# Adjoining phase regions: the Palatnik-Landau law and the Masing rule

The law counts dimensions. Let two phase regions of an $r$-dimensional composition diagram differ by $D^+$ appearing and $D^-$ disappearing phases. If they meet, they share at least one phase, and they meet on a boundary of dimension

$$b=r-D^+-D^-\ge 0 .$$

The Masing rule is the case $b=r-1$: one phase appears or one disappears.

**Conventions.** Temperature and pressure are fixed. There are $c$ components, and $r=c-1$ independent mole fractions form the vector $x$. Phase $j$ has the molar Gibbs energy $g_j(x)$, per mole of atoms, twice differentiable with a positive definite second-derivative matrix. Interface and strain energies are left out. An equilibrium alloy $X$ is a mixture $X=\sum_j f_j u_j$ of phases with compositions $u_j$ and amounts $f_j\ge 0$, $\sum_j f_j=1$, that has the lowest total Gibbs energy. All phase compositions that occur contain every component.

A common tangent plane has slope vector $m$, with $m_k=\mu_k-\mu_c$. A phase *touches* the plane if its Gibbs energy surface is tangent to it; no surface lies below the plane. A phase is *present* if its amount is positive. In a phase region $\mathcal R(S)$, the phases of the set $S$ touch and are present, and no others touch. Two regions meet where their closures intersect.

**Regularity premise.** The compositions of the phases touching one plane are affinely independent: two are distinct, three do not lie on a line, four do not lie in a plane, and so on.

## Problem 1: How many slopes are left free?

Let $p$ phases touch one plane. Find the dimension of the set of slopes $m$ for which they do.

**Solution.** For slope $m$, the plane tangent to phase $j$ has the intercept

$$\omega_j(m)=\min_x\,[\,g_j(x)-m\cdot x\,],$$

which is the chemical potential $\mu_c$ in that phase. The minimum lies at $u_j(m)$, where $\nabla g_j(u_j)=m$. Differentiating gives

$$d\omega_j=(\nabla g_j-m)\cdot du_j-u_j\cdot dm=-u_j\cdot dm .$$

The phases touch the same plane if $\omega_j=\omega_1$ for $j=2,\dots,p$. These are $p-1$ equations, with gradients

$$\nabla(\omega_j-\omega_1)=-(u_j-u_1).$$

By the regularity premise the gradients are linearly independent. Each equation therefore removes one dimension:

$$\dim\{m\}=r-(p-1)=r+1-p=c-p .$$

This is the phase rule at fixed temperature and pressure. It also gives $p\le r+1$. The requirement that the other phases lie strictly above the plane is a set of strict inequalities and removes no dimension.

## Problem 2: What does a touching but absent phase cost?

Let $p$ phases touch the plane, with $n\ge1$ of them present. Find the dimension of the set of alloys $X$ obtained in this way.

**Solution.** There are $r+1-p$ free slopes and $n-1$ free amounts. We must check that different small changes of them give different changes of $X$. With $H_j$ the second-derivative matrix of $g_j$ at $u_j$, the condition $\nabla g_j(u_j)=m$ gives $\delta u_j=H_j^{-1}\delta m$, so

$$\delta X=\sum_j \delta f_j\,u_j+\sum_j f_j H_j^{-1}\delta m .$$

Take the scalar product with $\delta m$. By Problem 1, an allowed $\delta m$ is perpendicular to all $u_j-u_1$, so $\delta m\cdot u_j$ has the same value for every touching phase. Since $\sum_j\delta f_j=0$, the first sum drops out:

$$\delta m\cdot\delta X=\sum_j f_j\;\delta m\cdot H_j^{-1}\delta m .$$

The right side is positive unless $\delta m=0$. If $\delta X=0$, then $\delta m=0$, and what remains is $\sum_j\delta f_j u_j=0$. Affine independence then gives $\delta f_j=0$. No parameter is redundant, and

$$\dim\{X\}=(r+1-p)+(n-1)=r-(p-n).$$

**Each phase that touches without being present costs one dimension.** In a phase region all touching phases are present, $p=n$, so every phase region has the full dimension $r$, whatever its number of phases.

## Problem 3: What is the state on a shared boundary?

Regions $\mathcal R(S_1)$ and $\mathcal R(S_2)$ meet at $X$. Which phases touch there, and which are present?

**Solution.** First, the slope is continuous in composition. Let $h(X)$ be the lowest Gibbs energy of a mixture of composition $X$; it is convex. Take a phase $i$ present at $X$ and put a small change $\delta$ of the alloy into it alone. This gives the upper bound

$$h(X+\delta)\le h(X)+f_i\,[\,g_i(u_i+\delta/f_i)-g_i(u_i)\,].$$

The bound is differentiable and equals $h$ at $\delta=0$. A convex function below such a bound has a single tangent plane there. So $h$ is differentiable, and the gradient $m$ of a differentiable convex function is continuous.

Now approach $X$ from inside $\mathcal R(S_1)$. All phases of $S_1$ touch along the way, and by continuity they touch at $X$. The same holds for $S_2$. Hence **all phases of both sets touch at $X$**.

The first approach also writes $X$ as a mixture of phases of $S_1$, and the second as a mixture of phases of $S_2$. Affine independence allows one set of amounts, so both mixtures are the same. **Only phases common to $S_1$ and $S_2$ are present.** There must be at least one, because the amounts add up to one.

Conversely, take a state in which the phases of both sets touch, no others do, and the common ones are present. Let phase 1 be a common one. Since the differences $u_j-u_1$ are linearly independent, there is a $\delta m$ with

$$\delta m\cdot(u_j-u_1)=0\ \text{ for } j\in S_1,\qquad \delta m\cdot(u_j-u_1)<0\ \text{ for the others.}$$

A slope path starting along $\delta m$ can keep $S_1$ in contact, while the others rise off the plane because $\delta(\omega_j-\omega_1)=-\delta m\cdot(u_j-u_1)>0$. Small positive amounts of the phases of $S_1$ that are absent at $X$, with the amounts of the common phases nearly unchanged, then give an alloy in $\mathcal R(S_1)$ as close to $X$ as desired. The same works for $S_2$, so the state lies on the shared boundary. If further phases touch at a meeting point, the same kind of step lifts them off and leads to such a state nearby.

## Problem 4: Assemble the law

Find the dimension of the shared boundary, and list the cases for a ternary isothermal section.

**Solution.** Let $n$ phases be common to both regions. On the boundary $p=n+D^++D^-$ phases touch and $n$ are present. Problem 2 gives

$$b=r-(p-n)=r-D^+-D^- .$$

Since $p\le r+1$ and $n\ge1$, the two terms $r+1-p$ and $n-1$ that make up $b$ are not negative, so $b\ge0$. For $b=r-1$ we get $D^++D^-=1$, the Masing rule.

In a ternary isothermal section $r=2$:

| Regions | common phases | $D^+$ | $D^-$ | Where they can meet |
|---|---|---|---|---|
| α and α+β | 1 | 1 | 0 | line, $b=1$ |
| α+β and α+β+γ | 2 | 1 | 0 | line, $b=1$ |
| α and α+β+γ | 1 | 2 | 0 | point, $b=0$ |
| α+β and α+γ | 1 | 1 | 1 | point, $b=0$ |
| α and β | 0 | 1 | 1 | nowhere, no common phase |
| α and β+γ | 0 | 2 | 1 | nowhere, no common phase |

The fifth row shows why the common phase belongs in the statement: the formula by itself would give $b=0$.

## Problem 5: Cut the diagram

A flat section of dimension $s<r$ is laid through the diagram. It is transversal: wherever it meets a region or boundary, the directions in the section and in that set together span all $r$ directions. What becomes of the law?

**Solution.** A transversal cut lowers the dimension of every set it meets by $r-s$. Regions of dimension $r$ appear with dimension $s$, and a boundary appears with

$$b_s=b-(r-s)=s-D^+-D^- .$$

The law keeps its form with $s$ in place of $r$. If $b_s<0$, the transversal section misses that boundary. For a straight composition path, $s=1$, so each crossing has $D^++D^-=1$: **along a transversal path the phases change one at a time.**

## Problem 6: Break the regularity premise

In a ternary section, four phases touch one plane at compositions with $u_\alpha+u_\delta=u_\beta+u_\gamma$, the corners of a parallelogram. Does the law hold for the triangles αβγ and βγδ?

**Solution.** The triangles share the edge βγ, a line of dimension 1. Crossing it exchanges α for δ, so $D^+=D^-=1$, and the formula would give $b=0$. The count fails because four points in a plane are affinely dependent. The amounts are not unique either: at the centre of the parallelogram, half α with half δ has the same composition and Gibbs energy as half β with half γ.

Contact of four phases needs three equalities $\omega_j=\omega_1$, while a ternary section offers two slopes. Temperature can supply the third unknown. Before applying the law to a ternary isothermal section, check that no four phases share a plane at its temperature.

## Problem 7: Build a model Ni-Pt-Si section

Consider a contact metallization with the components Ni, Pt and Si. Let $x$ be the mole fraction of Pt and $y$ that of Si. The model has three solution phases with

$$g_j=G_j+\frac K2\left[(x-x_j)^2+(y-y_j)^2\right].$$

All parameters are assumed values of the model and do not describe particular silicides: $K=$ 200 kJ/mol, and

| Phase | $x_j$ | $y_j$ | $G_j$ (kJ/mol) |
|---|---|---|---|
| α | 0.15 | 0.15 | 0 |
| β | 0.65 | 0.15 | 2 |
| γ | 0.25 | 0.60 | 3 |

Find the three-phase triangle and the shape of the two-phase regions.

**Solution.** The condition $\nabla g_j=m$ gives $u_j=(x_j+m_x/K,\;y_j+m_y/K)$, and the intercept is

$$\omega_j=G_j-m_xx_j-m_yy_j-\frac{m_x^2+m_y^2}{2K}.$$

The last term is common to all phases and cancels in the equalities. With $G_\alpha=0$ and $y_\alpha=y_\beta$, contact of all three phases requires

$$m_x^*=\frac{G_\beta}{x_\beta-x_\alpha},\qquad m_y^*=\frac{G_\gamma-m_x^*(x_\gamma-x_\alpha)}{y_\gamma-y_\alpha}.$$

The values are $m_x^*=$ 4.00 kJ/mol and $m_y^*=$ 5.78 kJ/mol. The triangle of the points $(x_j,y_j)$ is shifted as a whole by $m^*/K$, to the corners $u_j^*$:

| Corner | $x$ | $y$ |
|---|---|---|
| α | 0.170 | 0.179 |
| β | 0.670 | 0.179 |
| γ | 0.270 | 0.629 |

The corners do not lie on a line, so the regularity premise holds.

If α and β touch while γ lies above, $m$ moves away from $m^*$ perpendicular to the line αβ. Both compositions shift by the same $\delta m/K$. The α+β region is therefore a strip that starts at the triangle edge αβ and runs perpendicular to it, away from γ. The other two-phase regions follow in the same way. Each strip meets the triangle along an edge, where one phase is lost, as $b=1$ demands.

These results hold for alloys whose phase compositions lie inside the composition triangle $x>0$, $y>0$, $x+y<1$.

## Problem 8: Follow a composition path

A straight path leads from $P=($0.10, 0.05$)$ to $Q=($0.45, 0.50$)$ in the model section, at position $t$ from 0 to 1. List the regions and check the Masing rule. Then aim a path from $P$ at the α corner.

**Solution.** At $P$, take the tangent plane of α. Its slope is $m=K(P-r_\alpha)$ with $r_j=(x_j,y_j)$. The intercepts of β and γ lie above that of α by

$$\omega_j-\omega_\alpha=G_j-K(P-r_\alpha)\cdot(r_j-r_\alpha),$$

which gives 7.00 kJ/mol for β and 13.0 kJ/mol for γ. The path starts in α.

*First crossing.* Phase β touches when $m_x=m_x^*$, that is, at $x=u^*_{\alpha,x}$:

$$t_1=\frac{u^*_{\alpha,x}-P_x}{Q_x-P_x}.$$

*Second crossing.* In α+β the tie lines are parallel to the $x$ axis. Phase γ touches at the edge αβ of the triangle, $y=u^*_{\alpha,y}$:

$$t_2=\frac{u^*_{\alpha,y}-P_y}{Q_y-P_y}.$$

*Third crossing.* The path leaves the triangle through the edge βγ, where the amount of α vanishes. With the normal $\nu=(y_\gamma-y_\beta,\;x_\beta-x_\gamma)$ of this edge,

$$t_3=\frac{\nu\cdot(u^*_\beta-P)}{\nu\cdot(Q-P)}.$$

| Crossing | $t$ | $x$ | $y$ | From | To | $D^+$ | $D^-$ |
|---|---|---|---|---|---|---|---|
| 1 | 0.200 | 0.170 | 0.140 | α | α+β | 1 | 0 |
| 2 | 0.286 | 0.200 | 0.179 | α+β | α+β+γ | 1 | 0 |
| 3 | 0.913 | 0.419 | 0.461 | α+β+γ | β+γ | 0 | 1 |

The end point $Q$ lies in the β+γ strip: its projection on the tie-line direction gives the amount of γ,

$$f_\gamma=\frac{(Q-u^*_\beta)\cdot(r_\gamma-r_\beta)}{|r_\gamma-r_\beta|^2}=\text{0.641},$$

which is between 0 and 1, and $Q$ lies on the side of the edge away from α.

The position $t$ runs along the path from $P$ to $Q$, and the curves show the amounts $f_j$ of the three phases, with $K=$ 200 kJ/mol and the other model parameters of Problem 7 held fixed. At $t_1$ the amount of β rises from zero, at $t_2$ that of γ does, and at $t_3$ that of α falls to zero. The amounts are continuous at the crossings; only their slopes change.

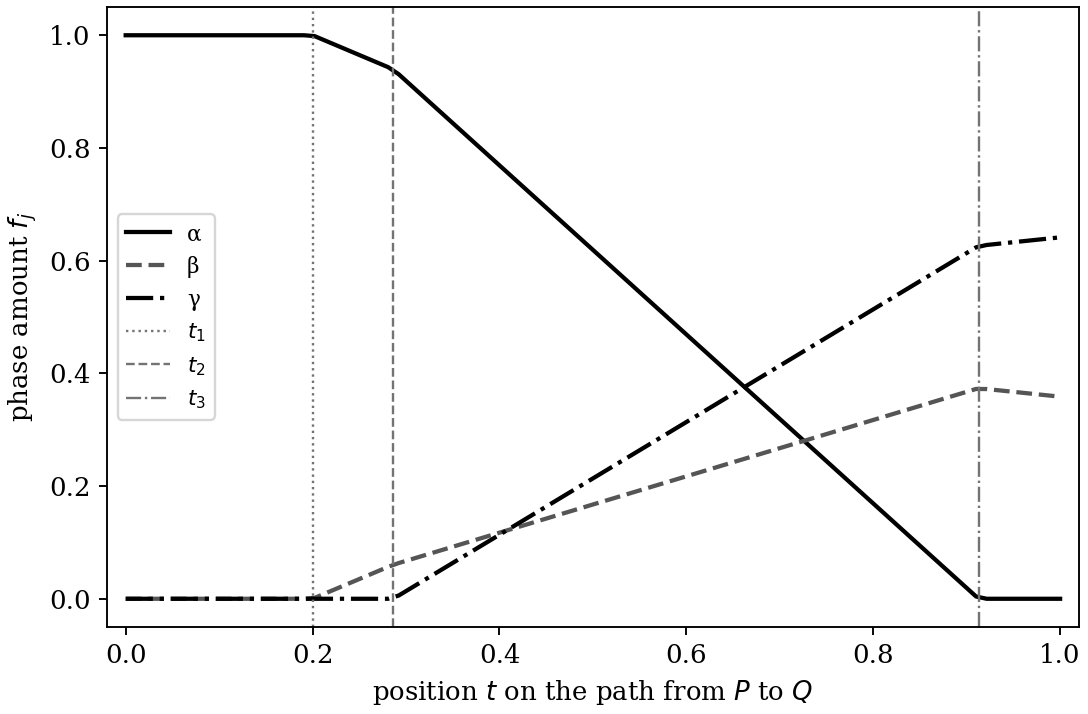

Every crossing has $D^++D^-=1$, as the Masing rule requires. The rule also catches gaps in a scan. Suppose that measurements on this path recorded α+β and next β+γ. One phase has gone and another has come, so at least two crossings lie between the readings. With two crossings, the missed region is either β or α+β+γ. Here it is α+β+γ, which occupies a fraction 0.626 of the path.

*Path through the corner.* The line from $P$ to the α corner has the slope $dy/dx=$ 1.84. The triangle edges leaving that corner have the slopes 0 and 4.50. The line runs between them and enters the triangle straight from α. Two phases appear at one point, in agreement with $b=2-2-0=0$. This path is not transversal, because it hits a boundary of dimension 0. A slightly smaller slope leads through α+β first, a slightly larger one through α+γ, and the phases again appear one at a time.